# Wall thickness for a panel exposed to pitting corrosion

We seek a wall for a 1000 cm² panel that may be perforated with a probability of at most 0.01 during one fixed exposure. The calculation starts from the deepest pit on a 10 cm² coupon, described by a Gumbel distribution with location $\mu=300$ µm and scale $\beta=50$ µm. These are illustrative values, not data for a particular metal. A larger surface is treated as many independent, identical coupons, and it is perforated when its deepest pit reaches the wall thickness $h$. The required wall is read below the marker on the thick green curve in Fig. 1a. The four markers are evenly spaced although the area grows tenfold at each step: the outer two lie about 345 µm apart, so each tenfold increase in area costs about 115 µm of metal. This agrees with $\beta\ln 10$, the depth over which an exponential tail falls by a factor of ten. Greater safety has the same price. The dotted line below the pink marker crosses the green curve at $10^{-3}$, so that one thickness serves two purposes: it keeps the chance of any perforation among ten independent panels at 0.01, or the risk for a single panel at 0.001.

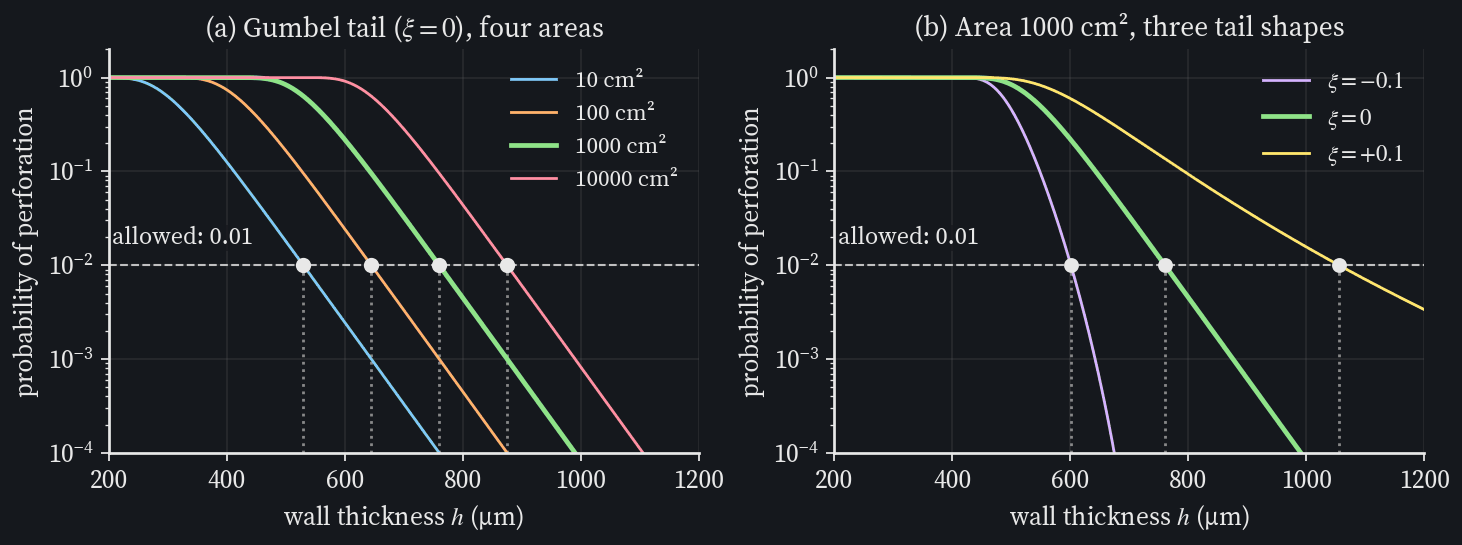

**Figure 1.** Calculated probability that the deepest pit penetrates a wall of thickness $h$. (a) Surfaces of four areas, with a Gumbel distribution for the deepest pit on each 10 cm² patch. (b) A 1000 cm² panel with three values of the shape parameter $\xi$, at the same $\mu=300$ µm and $\beta=50$ µm. For $\xi>0$ very deep pits are more frequent than in the Gumbel case, $\xi=0$; for $\xi<0$ the pit depth has an upper limit. The thick green curve is the same in both panels. Dashed line: allowed probability, 0.01. White markers and dotted lines: the thinnest wall that meets it. Patches are assumed independent and identical, and the exposure time is that of the coupons.

The choice depends more strongly on the shape of the tail than on a tenfold change in area (Fig. 1b). Between the green and yellow markers the required wall grows by about 300 µm. At 115 µm per factor of ten, the same metal would cover an increase in area of $10^{300/115}\approx 400$ times under the Gumbel law. The curvature shows why extra thickness buys less safety on the yellow curve: lowering the risk from 0.1 to 0.01 takes about 260 µm there, more than twice the green curve's requirement. A panel built to the green marker would not meet the specification if $\xi=+0.1$. Continuing its dotted line upward to the yellow curve gives a risk more than ten times the allowed value. Coupon tests of ordinary size do not settle which curve applies, since a fit to 20 coupons leaves a standard error of about 0.15 in $\xi$, larger than the step between neighbouring curves. Such a fit cannot justify even the thickest of the three walls. If it gave $\xi=0$, a true value of $+0.15$ would be only one standard error away, and a wall of 1100 µm would then carry a risk of about 0.03. We therefore let the choice rest on stronger evidence about the tail, from many more coupons or from the deepest pits on large surfaces. Where that evidence supports a Gumbel tail, we choose the green marker rounded up to the next 100 µm, a wall of 800 µm. Where it shows only that $\xi$ does not exceed $+0.1$, we choose the yellow marker rounded up in the same way, 1100 µm. Both walls hold for the stated $\mu$ and $\beta$; errors in those two fitted values would require a further allowance.